# Thermal limit of force-gradient detection in frequency modulation

## Result

A lever with stiffness $k$, natural angular frequency $\omega_0$ and quality factor $Q$ oscillates at constant amplitude $A_0$ near a surface. Its frequency is demodulated and passed through a low-pass filter of bandwidth $B$. When the thermal force on the lever is the sole source of noise, the smallest detectable force gradient is

$$F'_{\min}=\sqrt{\frac{4\,k\,k_BT\,B}{\omega_0\,Q\,\langle z^2\rangle}},\qquad \langle z^2\rangle=\frac{A_0^2}{2}.$$

The symbols follow these conventions.

- $F'=\partial F_{\rm tip}/\partial z$ is the gradient of the tip force $F_{\rm tip}$, with force and deflection $z$ counted positive in the same direction.
- $\langle z^2\rangle$ is the mean square of the sustained oscillation, not of the thermal motion.
- $\omega_0=2\pi f_0=\sqrt{k/m}$ is in radians per second, and $m$ is the effective mass of the mode, including the liquid that moves with it.
- $Q=m\omega_0/\gamma=k/(\omega_0\gamma)$, where $\gamma$ is the friction coefficient.
- $B$ is in hertz. The filter passes the demodulated frequencies from 0 to $B$ with unit gain and blocks all others.
- "Smallest detectable" means that the frequency shift due to $F'$ equals the root-mean-square frequency noise behind the filter.

## Premises

1. The lever moves in one mode, with linear stiffness $k$ and friction force $-\gamma\dot z$, where $\gamma$ is constant.
2. The surrounding medium has temperature $T$ and exerts a random force $F_n(t)$ of zero mean. The force is white, as befits friction without memory. Classical statistics hold.
3. The tip force is linear over the swing. Its constant part shifts the rest position, from which $z$ is measured. The part $F'z$ remains.
4. The drive is a velocity feedback $g\dot z$ with $g=\gamma+\delta g(t)$. The correction $\delta g$ comes from an amplitude regulator that keeps $A$ close to $A_0$, and it contains frequencies below $f_0$. Drive and detector add no noise.
5. The bandwidth satisfies $B<f_0$, and $F'$ may vary in time at frequencies up to $B$.
6. Terms of first order in $F'$, $F_n$, $\delta g$ and $A-A_0$ are kept. This requires that the phase departs little from $\omega_0t$ within the response time of the filter, taken as $1/B$.

Spectral densities are one-sided: the mean square of a signal is the integral of its density over $f$ from 0 to $\infty$. For the white force of density $S_F$ this means

$$\langle F_n(t)F_n(t')\rangle=\frac{S_F}{2}\,\delta(t-t').$$

## Step 1: strength of the thermal force

The density $S_F$ follows from the lever at rest, without drive and tip force. Its equation of motion is

$$m\ddot z+\gamma\dot z+kz=F_n(t).$$

A force component at angular frequency $\omega$ produces a deflection with the squared response

$$|\chi(\omega)|^2=\frac{1}{(k-m\omega^2)^2+\gamma^2\omega^2}.$$

With $x=\omega/\omega_0$, $m\omega_0^2=k$ and $\gamma\omega_0=k/Q$ this becomes

$$|\chi|^2=\frac{1}{k^2}\,\frac{1}{(1-x^2)^2+x^2/Q^2}.$$

Since $df=\omega_0\,dx/2\pi$, the thermal mean square is

$$\langle z_{\rm th}^2\rangle=\int_0^\infty S_F|\chi|^2\,df=\frac{S_F\,\omega_0}{2\pi k^2}\,J,\qquad J=\int_0^\infty\frac{dx}{(1-x^2)^2+x^2/Q^2}.$$

To evaluate $J$, split it at $x=1$ and replace $x$ by $1/x$ in the upper part. The upper part turns into an integral from 0 to 1 with numerator $x^2$, so

$$J=\int_0^1\frac{1+x^2}{(1-x^2)^2+x^2/Q^2}\,dx.$$

Now put $u=x-1/x$. Then $du=(1+x^2)\,dx/x^2$, and the denominator equals $x^2(u^2+1/Q^2)$. As $x$ runs from 0 to 1, $u$ runs from $-\infty$ to 0. Therefore

$$J=\int_{-\infty}^0\frac{du}{u^2+1/Q^2}=\frac{\pi Q}{2}.$$

This holds for every positive $Q$. The equipartition theorem applies to the quadratic potential energy of a classical oscillator in equilibrium and gives $\tfrac12k\langle z_{\rm th}^2\rangle=\tfrac12k_BT$. Hence

$$\frac{k_BT}{k}=\frac{S_F\,\omega_0}{2\pi k^2}\,\frac{\pi Q}{2}=\frac{S_F\,\omega_0Q}{4k^2},$$

$$S_F=\frac{4k\,k_BT}{\omega_0Q}=4\gamma k_BT.$$

By premises 2 and 4 the medium exerts the same random force when the lever is driven.

## Step 2: equations for amplitude and phase

The driven lever near the surface obeys

$$m\ddot z+kz=G,\qquad G=\delta g\,\dot z+F'z+F_n.$$

The friction force $-\gamma\dot z$ has cancelled against the constant part $\gamma\dot z$ of the drive. Amplitude and phase are defined by the pair

$$z=A\cos\theta,\qquad \dot z=-\omega_0A\sin\theta,\qquad \theta=\omega_0t+\psi.$$

The demodulator is taken to deliver $\dot\psi$, the departure of the instantaneous angular frequency from $\omega_0$.

The derivative of the first relation must agree with the second. This gives

$$\dot A\cos\theta-A\dot\psi\sin\theta=0.$$

Differentiating the second relation and inserting it into the equation of motion gives

$$-\omega_0\dot A\sin\theta-\omega_0A\dot\psi\cos\theta=\frac{G}{m}.$$

Multiply the first of these equations by $\sin\theta$ and the second by $\cos\theta/\omega_0$, and add. The terms in $\dot A$ cancel, and $\sin^2\theta+\cos^2\theta=1$ leaves

$$\dot\psi=-\frac{G\cos\theta}{m\omega_0A}.$$

Multiplication by $\cos\theta$ and $-\sin\theta/\omega_0$ instead removes $\dot\psi$:

$$\dot A=-\frac{G\sin\theta}{m\omega_0}.$$

No approximation has entered these two equations. In the second, the regulator contributes $\delta g\,A\sin^2\theta/m$, whose average over a cycle at constant $\delta g$ is $\delta g\,A/2m$. A negative $\delta g$ thus reduces the amplitude and a positive one raises it, which is how the regulator holds $A$ near $A_0$.

## Step 3: the three contributions to the frequency

Inserting $G$ into the phase equation gives

$$\dot\psi=\frac{\delta g}{2m}\sin2\theta-\frac{F'}{m\omega_0}\cos^2\theta-\frac{F_n}{m\omega_0A}\cos\theta.$$

Each term already carries one small factor. To first order, $\theta$ may therefore be replaced by $\omega_0t$, with the origin of time chosen at a maximum of the oscillation, and $A$ by $A_0$:

$$\dot\psi=\frac{\delta g}{2m}\sin2\omega_0t-\frac{F'}{2m\omega_0}\left(1+\cos2\omega_0t\right)-\frac{F_n}{m\omega_0A_0}\cos\omega_0t.$$

An amplitude error $A-A_0$ would enter the last term as a product with $F_n$, which is of second order.

**Regulator.** The correction $\delta g$ has frequencies below $f_0$. Its product with $\sin2\omega_0t$ has frequencies above $2f_0-f_0=f_0$, hence above $B$. The filter blocks this term.

**Signal.** The product $F'\cos2\omega_0t$ has frequencies of at least $2f_0-B$. Since $B<f_0$, this exceeds $B$, and the filter blocks it too. The remaining part passes with unit gain. With $m\omega_0=k/\omega_0$ the signal is

$$\delta\omega_{\rm sig}=-\frac{\omega_0F'}{2k}.$$

The same shift follows for a constant gradient from the total stiffness $k-F'$: expanding $\sqrt{(k-F')/m}$ to first order gives $\omega_0-\omega_0F'/2k$. A positive gradient lowers the frequency.

**Noise.** The last term is the thermal force multiplied by a carrier at $\omega_0$. It needs the calculation of the next step.

## Step 4: thermal noise behind the filter

Let $h(t)$ be the impulse response of the filter and $H(f)$ its Fourier transform, with $H=1$ for $|f|<B$ and $H=0$ elsewhere. The noise at the output is

$$\delta\omega_n(t)=-\frac{1}{m\omega_0A_0}\int_{-\infty}^{\infty}h(t-s)\cos(\omega_0s)\,F_n(s)\,ds.$$

Its mean square contains a double integral over the correlation function of $F_n$. The delta function removes one of the two integrations:

$$\langle\delta\omega_n^2\rangle=\frac{1}{(m\omega_0A_0)^2}\,\frac{S_F}{2}\int_{-\infty}^{\infty}h^2(t-s)\cos^2(\omega_0s)\,ds.$$

Write $\cos^2\omega_0s=\tfrac12+\tfrac12\cos2\omega_0s$ and treat the two parts separately.

For the constant part, Parseval's theorem gives

$$\int_{-\infty}^{\infty}h^2\,ds=\int_{-\infty}^{\infty}|H(f)|^2\,df=2B.$$

The factor 2 counts the positive and the negative frequencies passed by the filter.

The oscillating part is fixed by the Fourier transform of $h^2$ at the frequency $2f_0$. That transform is the convolution of $H$ with itself, and it vanishes for $|f|\ge2B$. Since $2f_0>2B$, the oscillating part is zero. The noise therefore has the same variance at every phase of the oscillation.

Half of $2B$ remains from the integral, so

$$\langle\delta\omega_n^2\rangle=\frac{S_F\,B}{2(m\omega_0A_0)^2}=\frac{\omega_0^2\,S_F\,B}{2k^2A_0^2}=\frac{\omega_0^2\,S_F\,B}{4k^2\langle z^2\rangle}.$$

The second form uses $m\omega_0=k/\omega_0$, and the third uses $A_0^2=2\langle z^2\rangle$.

## Step 5: the detection limit

At the limit the squared signal equals the mean-square noise:

$$\frac{\omega_0^2F_{\min}'^2}{4k^2}=\frac{\omega_0^2\,S_F\,B}{4k^2\langle z^2\rangle}.$$

The common factor $\omega_0^2/4k^2$ drops out:

$$F_{\min}'^2=\frac{S_F\,B}{\langle z^2\rangle}.$$

With $S_F$ from step 1,

$$F'_{\min}=\sqrt{\frac{4k\,k_BT\,B}{\omega_0Q\langle z^2\rangle}},$$

which is the stated result.

## Consequences

**Force form.** With $z_{\rm rms}=\sqrt{\langle z^2\rangle}$ the result reads $F'_{\min}z_{\rm rms}=\sqrt{S_FB}$. At the limit, the root-mean-square gradient force over the swing equals the root-mean-square thermal force in a band of width $B$.

**Friction form.** Since $k/(\omega_0Q)=\gamma$,

$$F'_{\min}=\sqrt{\frac{4\gamma k_BT\,B}{\langle z^2\rangle}}.$$

Two levers with different stiffness and frequency but equal $\gamma$ have the same limit at equal $T$, $B$ and $\langle z^2\rangle$.

**Scaling.** At fixed values of the other quantities, doubling the amplitude halves $F'_{\min}$. A fourfold bandwidth doubles it, and a fourfold $Q$ halves it.

**Frequency noise.** The corresponding root-mean-square noise of the frequency in hertz is

$$\delta f=\frac{f_0F'_{\min}}{2k}.$$

**Low quality factor.** No step assumed a large $Q$. The frequency in the result is $\omega_0=\sqrt{k/m}$, which differs from the peak of the thermal deflection spectrum. That peak lies where $(1-x^2)^2+x^2/Q^2$ is smallest. Setting the derivative with respect to $x^2$ to zero gives $-2(1-x^2)+1/Q^2=0$, so for $Q>1/\sqrt2$

$$f_{\rm peak}=f_0\sqrt{1-\frac{1}{2Q^2}}.$$

Inserting $2\pi f_{\rm peak}$ for $\omega_0$ at fixed $k$ and $Q$ would multiply $F'_{\min}$ by $(1-1/2Q^2)^{-1/4}$.

## Illustration: a silicon lever in water

A silicon lever oscillates in water with $Q=$ 8. The temperature is 300 K, the amplitude $A_0$ is 2 nm and the bandwidth $B$ is 1 kHz. The model lever is a rectangular beam with assumed length $L=$ 125 µm, width $b=$ 30 µm and thickness $d=$ 4 µm. Its natural frequency in water is assumed to be $f_0=$ 150 kHz.

**Young's modulus.** The edges of the beam lie along the cube axes of the crystal, and its side faces are free of stress. For a longitudinal strain $e_1$ and equal transverse strains $e_2$, cubic elasticity gives

$$\sigma_1=C_{11}e_1+2C_{12}e_2,\qquad 0=C_{12}e_1+(C_{11}+C_{12})e_2.$$

Eliminating $e_2$ yields

$$Y=\frac{\sigma_1}{e_1}=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}}.$$

The compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018) give $Y=$ 130 GPa.

**Stiffness.** The model assigns to the mode the shape of a beam loaded by a force $P$ at its end. In Euler–Bernoulli bending, which presumes a slender beam and small slopes, the curvature at distance $x$ from the clamp is $P(L-x)/(YI)$, with $I=bd^3/12$. Each curvature element at $x$ moves the end by its angle times the remaining length $L-x$. The end deflection is therefore

$$\int_0^L\frac{P(L-x)^2}{YI}\,dx=\frac{PL^3}{3YI},$$

and the stiffness is

$$k=\frac{3YI}{L^3}=\frac{Ybd^3}{4L^3}.$$

For the assumed dimensions this is 32.0 N/m.

**Detection limit.** The formulas derived above give the following values.

| Quantity | Value |
|---|---|
| Mean-square oscillation $\langle z^2\rangle$ | 2 nm² |
| Friction coefficient $\gamma=k/(\omega_0Q)$ | 4.24 × 10⁻⁶ kg/s |
| Thermal force in the band, $\sqrt{S_FB}$ | 8.38 × 10⁻¹² N |
| Minimum force gradient $F'_{\min}$ | 0.00593 N/m |
| Frequency noise $\delta f$ | 13.9 Hz |

**Check of the premises.** The bandwidth is smaller than $f_0$, as premise 5 requires. A frequency offset $\delta f$ lasting for the response time $1/B$ accumulates a phase of $2\pi\,\delta f/B=$ 0.0874 rad. This is below one tenth of a radian, in keeping with the linearisation of premise 6.

The minimum force gradient falls steeply at small amplitudes and more slowly at large ones, and each fourfold increase of $Q$ halves it at every amplitude. The curves show $F'_{\min}$ against $A_0$ for three quality factors, with $k=$ 32.0 N/m, $f_0=$ 150 kHz, $T=$ 300 K and $B=$ 1 kHz held fixed. The model lever in water is the left end of the uppermost curve.

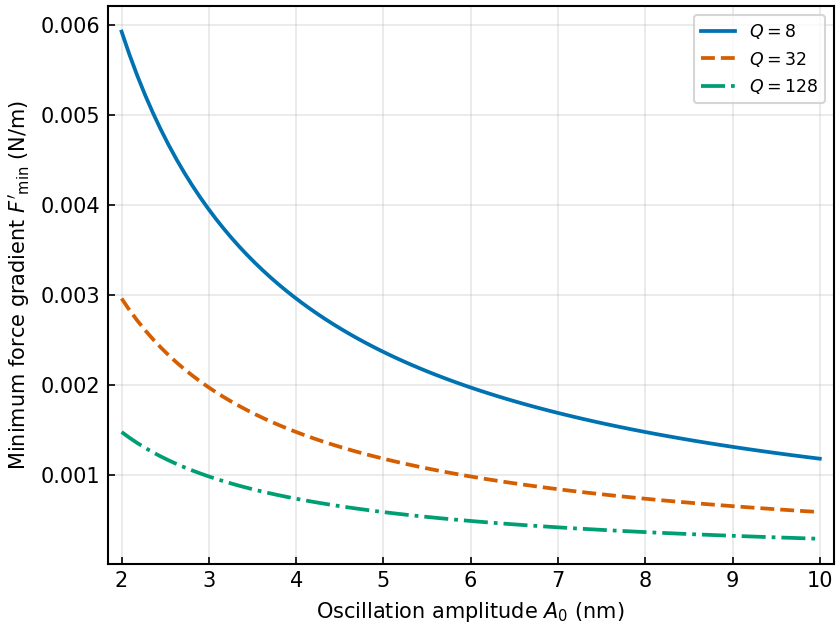

**Choice of frequency.** For this $Q$ the peak of the thermal deflection spectrum lies at 149.4 kHz. Using it in place of $f_0$ would multiply the computed limit by 1.0020.

The minimum force gradient of this model lever in water is thus 0.00593 N/m.